# Forward recovery of a p-i-n diode under a current ramp: limits and scaling

## 1. The model

A p-i-n diode is driven forward by the current $I=at$, starting at $t=0$. Its middle region has length $W$, cross-section $A$ and initial resistance $R_0$. The voltage $V$ is the drop across this region, without the voltages of the two junctions. Five premises define the model.

1. Holes enter from one end and electrons from the other, and no injected carrier leaves through the opposite end. The region stays neutral, holding an excess hole charge $Q$ and an excess electron charge $-Q$, with $Q(0)=0$.
2. The carriers are spread uniformly and conduct by drift with constant mobilities. We write $\mu=\mu_n+\mu_p$.
3. There is no recombination.
4. The ramp does not end.
5. There is no displacement current.

Premises 1 and 2 hold throughout. Sections 4 to 6 drop the other three, one at a time.

With $q$ the elementary charge, the excess density of each carrier is $Q/(qAW)$. Multiplying it by $q\mu A/W$ gives the added conductance, so

$$G=\frac{1}{R_0}+\frac{\mu Q}{W^2},\qquad V=\frac{I}{G},\qquad \frac{dQ}{dt}=I. \tag{1}$$

## 2. What dimensions decide

> **Predict.** The problem contains four parameters: $a$, $R_0$, $W$ and $\mu$. If the voltage has a peak, can you find its dependence on each of them without solving (1)?

Take voltage, current, time and length as base dimensions. The units of the four parameters are A/s, V/A, m and m²/(V s). To remove the ampere, $a$ and $R_0$ must combine as $aR_0$, in V/s. To remove the metre, $W$ and $\mu$ must combine as $W^2/\mu$, in V s.

These two combinations form no dimensionless group. The square root of their product is a voltage, and the square root of their ratio is a time. Both scales are therefore fixed up to numerical factors, which we choose as follows:

$$V_p=W\sqrt{\frac{aR_0}{2\mu}},\qquad t_p=W\sqrt{\frac{2}{\mu aR_0}}. \tag{2}$$

They satisfy

$$V_p\,t_p=\frac{W^2}{\mu},\qquad V_p=\tfrac12 aR_0t_p. \tag{3}$$

Define $s=t/t_p$, $v=V/V_p$ and $g=R_0G$, and let a prime denote $d/ds$. With no dimensionless parameter left, every diode obeying the five premises follows the same curve $v(s)$.

## 3. The curve and its two ends

> **Predict.** The current grows as $t$ and the stored charge as $t^2$. By what factor has the conductance grown when the voltage peaks?

Integrating the current gives $Q=at^2/2$, and (1) becomes

$$V(t)=\frac{at}{1/R_0+\mu at^2/(2W^2)}. \tag{4}$$

In scaled form $g=1+s^2$, and the voltage is

$$v_0(s)=\frac{2s}{1+s^2}=1-\frac{(1-s)^2}{1+s^2}.$$

The last form shows that the maximum is $v_0=1$, at $s=1$. Thus $V_p$ in (2) is the forward-recovery peak and $t_p$ is its time. At the peak the conductance has doubled, and the stored charge is

$$Q_p=\tfrac12 at_p^2=\frac{W^2}{\mu R_0},$$

which is independent of the ramp rate.

> **Predict.** Which parameters drop out long before the peak, and which drop out long after it?

Expanding $v_0$ in $s^2$ and in $1/s^2$ gives

$$V=aR_0t\left(1-\frac{t^2}{t_p^2}+\dots\right)\quad (t\ll t_p),$$

$$V=\frac{2W^2}{\mu t}\left(1-\frac{t_p^2}{t^2}+\dots\right)\quad (t\gg t_p).$$

The early leading term is that of a fixed resistor and contains neither $W$ nor $\mu$ separately. The late leading term contains neither $R_0$ nor $a$, because the current and the added conductance are both proportional to $a$. The two leading terms cross at $t=t_p$, at the height $2V_p$.

A lifetime $\tau$, a rise time $t_r$ and a capacitance $C$ each add one parameter and no new dimension. Each therefore adds one dimensionless group:

$$\lambda=\frac{t_p}{\tau},\qquad r=\frac{t_r}{t_p},\qquad \delta=\frac{R_0C}{t_p}.$$

From here on $V_p$ and $t_p$ keep the meaning (2), and $V_{\max}$ denotes the peak of the extended model.

## 4. Slow ramps: recombination

Replace premise 3 by a constant lifetime, so that $dQ/dt=at-Q/\tau$. The solution with $Q(0)=0$ is

$$Q=a\tau^2\left(\frac{t}{\tau}-1+e^{-t/\tau}\right),$$

and in scaled form

$$g=1+\frac{2}{\lambda^2}\left(\lambda s-1+e^{-\lambda s}\right),\qquad v=\frac{2s}{g}. \tag{5}$$

At late times $v$ tends to $\lambda$. By (3), the voltage tends to $V_\infty=W^2/(\mu\tau)$.

> **Predict.** As the ramp is made slower, does a weak peak survive at every rate, or does it disappear at a finite rate?

The slope $v'$ has the sign of $g-sg'$. With $y=\lambda s=t/\tau$, it vanishes where

$$1-(1+y)e^{-y}=\frac{\lambda^2}{2}. \tag{6}$$

The left side has the derivative $ye^{-y}$ and rises monotonically from 0 to 1. A peak therefore exists if and only if $\lambda<\sqrt2$. In terms of the ramp rate this reads

$$a>a_c=\frac{W^2}{\mu R_0\tau^2}.$$

At the peak $g=sg'$, so its height is $v=2/g'=\lambda/(1-e^{-y})$.

**Small $\lambda$.** Equation (6) expands to $y^2/2-y^3/3+\dots=\lambda^2/2$, whence $y=\lambda(1+\lambda/3+\dots)$. The peak moves to $s=1+\lambda/3+\dots$, and inserting $y$ in its height gives

$$V_{\max}=V_p\left(1+\frac{\lambda}{6}+\dots\right). \tag{7}$$

Recombination removes carriers, so the peak is later and higher.

**Large $\lambda$.** For $t\gg\tau$, dropping the exponential in (5) gives

$$V\simeq\frac{V_\infty}{1+(\tau/t)\,(a_c/a-1)}.$$

The voltage approaches $V_\infty$ from above when $a>a_c$ and from below when $a<a_c$. For $\lambda\gg1$, which means $a\ll a_c$, it rises without a peak and reaches $V_\infty/2$ at $t\simeq\tau a_c/a$.

Condition (6) allows a peak only for $\lambda<\sqrt2$, and the figure shows how the peak is lost by plotting the voltage (5) for four values of $\lambda$ beside the curve $v_0$ without recombination. For $\lambda=1/2$ and $\lambda=1$ the maximum comes later and lies higher than that of $v_0$, but it stands less and less above the final value $v=\lambda$. For $\lambda=\sqrt2$, where $a=a_c$, and for $\lambda=2$, the voltage rises monotonically towards that value.

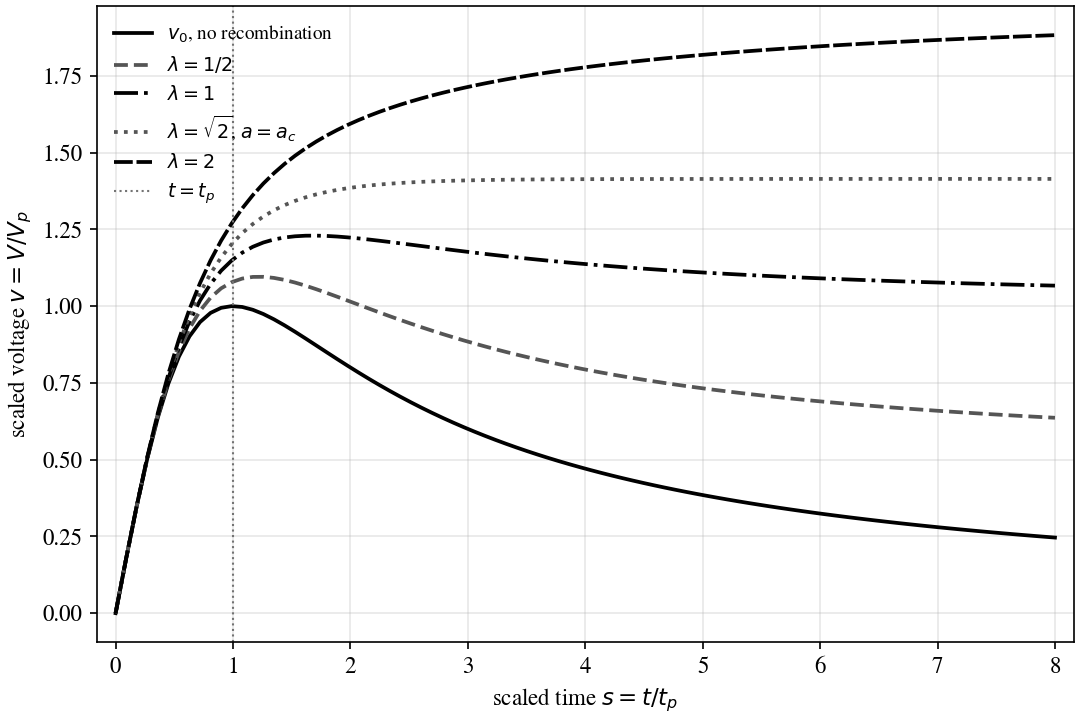

## 5. Fast ramps: the current stops rising

Restore premise 3 and drop premise 4. The current now rises to $I_0$ in the time $t_r$ and then stays constant, so $a=I_0/t_r$.

> **Predict.** At fixed $I_0$, equation (2) gives $V_p\propto t_r^{-1/2}$. What limits the voltage as $t_r\to0$?

After $t_r$ the current is constant while $Q$ keeps growing, so $V$ falls. For $r\ge1$ the peak comes during the ramp and equals $V_p$, with no correction. For $r<1$ the maximum lies at the end of the ramp and equals $V_p\,v_0(r)$.

Since $r^2=t_r/t_*$ with $t_*=2W^2/(\mu I_0R_0)$, the two cases are

$$V_{\max}=\frac{I_0R_0}{1+t_r/t_*}\quad (t_r\le t_*),\qquad V_{\max}=\frac{I_0R_0}{2}\sqrt{\frac{t_*}{t_r}}\quad (t_r\ge t_*). \tag{8}$$

The branches meet at $t_r=t_*$ with the same value, $I_0R_0/2$, and the same slope. For a short rise time,

$$V_{\max}=I_0R_0\left(1-\frac{t_r}{t_*}+\dots\right).$$

The ceiling is the drop of the full current across the initial resistance. The correction comes from the charge $I_0t_r/2$ stored during the rise.

## 6. Large initial resistance: capacitance

Return to the endless ramp and drop premise 5. Place a constant capacitance $C=\kappa\varepsilon_0A/W$ in parallel with $G$, where $\kappa$ is the relative permittivity. Take $V(0)=0$, and let the stored charge be fed by the conduction current alone:

$$at=GV+C\frac{dV}{dt},\qquad \frac{dQ}{dt}=GV.$$

One integration gives $Q+CV=at^2/2$. Dividing by $Q_p$ and using (3), we obtain

$$g+\delta\,v=1+s^2,\qquad g'=gv. \tag{9}$$

Differentiating the first equation shows that $gv=2s$ at the peak. Eliminating $v$ gives a linear equation for $w=1/g$, namely $\delta\,w'+(1+s^2)w=1$. Its solution with $w(0)=1$ is

$$w=e^{-\Phi(s)}\left[1+\frac1\delta\int_0^s e^{\Phi(z)}\,dz\right],\qquad \Phi(s)=\frac{s+s^3/3}{\delta}. \tag{10}$$

> **Predict.** Does a small capacitance lower the peak or raise it?

**Small $\delta$.** The initial transient in (10) decays over $s\sim\delta$. After it, (9) gives $g=1+s^2-\delta\,v_0$ to first order, and $v=(\ln g)'$ becomes

$$v=v_0+\frac{2\delta\,(3s^2-1)}{(1+s^2)^3}+O(\delta^2).$$

Because $v_0$ is stationary at $s=1$, the first-order change of the peak is the correction evaluated there:

$$V_{\max}=V_p\left(1+\frac{\delta}{2}+\dots\right). \tag{11}$$

The peak rises. At that moment the capacitor draws no current, since $dV/dt=0$, but it holds a charge $CV$ that is missing from $Q$.

> **Predict.** Equation (2) diverges as $\sqrt{R_0}$. Which voltage scale replaces it when $\delta\gg1$?

**Large $\delta$.** Without $R_0$, the available combinations are $a/C$, in V/s², and $W^2/\mu$, in V s. The voltage formed from them is

$$V_C=\left(\frac{aW^4}{2\mu^2C}\right)^{1/3}=V_p\,\delta^{-1/3}.$$

To find the factor multiplying it, note that while $s\gg1$ and $g\ll s^2$, equation (9) gives $v\simeq s^2/\delta$ and $\ln g\simeq s^3/(3\delta)$. Let $\Lambda$ be the value of $s^3/\delta$ at the peak. The peak condition gives $g\simeq2\delta/s$, and cubing it yields

$$\Lambda e^{\Lambda}=8\delta^2.$$

At the peak $g/s^2\simeq2/\Lambda$, which tends to zero as $\delta$ grows, as the argument requires. Keeping this term in $v\simeq(s^2-g)/\delta$ gives

$$V_{\max}\simeq V_C\,\Lambda^{2/3}\left(1-\frac{2}{\Lambda}\right). \tag{12}$$

To leading order $\Lambda\simeq2\ln\delta$, and $\delta\propto R_0^{3/2}$. The square-root growth with $R_0$ thus gives way to the $2/3$ power of a logarithm.

Between the two regimes, at $\delta=1$, numerical evaluation of (9) and (10) gives $V_{\max}/V_p$ = 1.24. At $\delta$ = 10000 it gives 0.284, against 0.279 from (12).

## 7. Numbers for a middle region of 5 µm

Take $W$ = 5 µm and a discharge current that rises to 1 A in 1 ns. The following are assumed parameters of a model diode, and the results belong to that model:

- mobilities $\mu_n$ = 1000 cm²/(V s) and $\mu_p$ = 500 cm²/(V s);
- initial resistance $R_0$ = 30 Ω and area $A$ = 10000 µm²;
- lifetime $\tau$ = 100 ns and relative permittivity $\kappa$ = 12.

Equation (2) gives $V_p$ = 1.58 V at $t_p$ = 105 ps, when the current has reached 0.105 A. The capacitance is 0.213 pF, so $R_0C$ = 6.38 ps.

> **Predict.** Compare $t_p$ with $\tau$, $t_r$ and $R_0C$. Which extension changes the peak most?

| Extension | Group | Relative change of the peak |
|---|---|---|
| Recombination | $\lambda$ = 0.00105 | $\lambda/6$ = 1.76 × 10⁻⁴ |
| End of the ramp | $r$ = 9.49 | none, since $r>1$ |
| Capacitance | $\delta$ = 0.0605 | $\delta/2$ = 0.0302 |

The capacitance changes it most. Equation (11) gives 1.629 V, and the full solution (10) gives 1.632 V.

By the Einstein relation, each carrier's diffusion constant $D$ is below $\mu k_BT/q$. With (3), its diffusion time $W^2/D$ then exceeds $t_p$ by a factor greater than $qV_p/(k_BT)$, which is 61.2 at $T$ = 300 K. The uniform charge of premise 2 is thus imposed on the model; diffusion does not establish it within $t_p$.

## 8. Where the crossovers lie

Let $R_0$ come from fully ionised donors of density $N$, so that $R_0=W/(qN\mu_nA)$. The model diode then has $N$ = 1.04 × 10¹⁵ cm⁻³.

> **Predict.** At fixed doping, which lowers $V_p$ more: doubling the area or halving the length?

Substitution in (2) gives

$$V_p=W^{3/2}\sqrt{\frac{a}{2q\mu\mu_nNA}},\qquad t_p=\sqrt{\frac{2q\mu_nNAW}{\mu a}},\qquad R_0C=\frac{\kappa\varepsilon_0}{qN\mu_n}.$$

Doubling the area divides $V_p$ by $\sqrt2$, whereas halving the length divides it by $2\sqrt2$.

The peak follows (2) when $\lambda\ll1$, $r\ge1$ and $\delta\ll1$. Define the crossovers by $\lambda=\sqrt2$, $r=1$ and $\delta=1$. The table varies one parameter at a time from the values of Section 7 and lists the nearest crossover on each side. The current $I_0$ is fixed in the first row, and both $I_0$ and $t_r$ are fixed in the others. In those rows $\lambda r=t_r/\tau<\sqrt2$, so a growing $t_p$ reaches $r=1$ before $\lambda=\sqrt2$.

| Parameter | $V_p$, $r$, $\delta$ scale with the powers | Lower crossover | Upper crossover |
|---|---|---|---|
| $a$ | $1/2,\ -1/2,\ 1/2$ | $\lambda=\sqrt2$ at 556 A/s | $r=1$ at 90 A/ns |
| $R_0$, fixed geometry | $1/2,\ 1/2,\ 3/2$ | $r=1$ at 0.333 Ω | $\delta=1$ at 195 Ω |
| $W$, fixed $N$ and $A$ | $3/2,\ -1/2,\ -1/2$ | $\delta=1$ at 18.3 nm | $r=1$ at 450 µm |
| $A$, fixed $N$ and $W$ | $-1/2,\ -1/2,\ -1/2$ | $\delta=1$ at 36.6 µm² | $r=1$ at 9.00 × 10⁵ µm² |
| $\mu$, fixed $R_0$ | $-1/2,\ 1/2,\ 1/2$ | $r=1$ at 16.7 cm²/(V s) | $\delta=1$ at 4.10 × 10⁵ cm²/(V s) |

The upper crossover in $a$ corresponds to $t_*$ = 11.1 ps. There $\delta$ has already reached 0.574, so in this diode the end of the ramp and the capacitance set in at ramp rates within a factor of 3.0 of each other. Measured as a ratio to the starting value, the nearest crossover in the table is the upper one in $R_0$: a resistance 6.5 times larger brings the diode to $\delta=1$.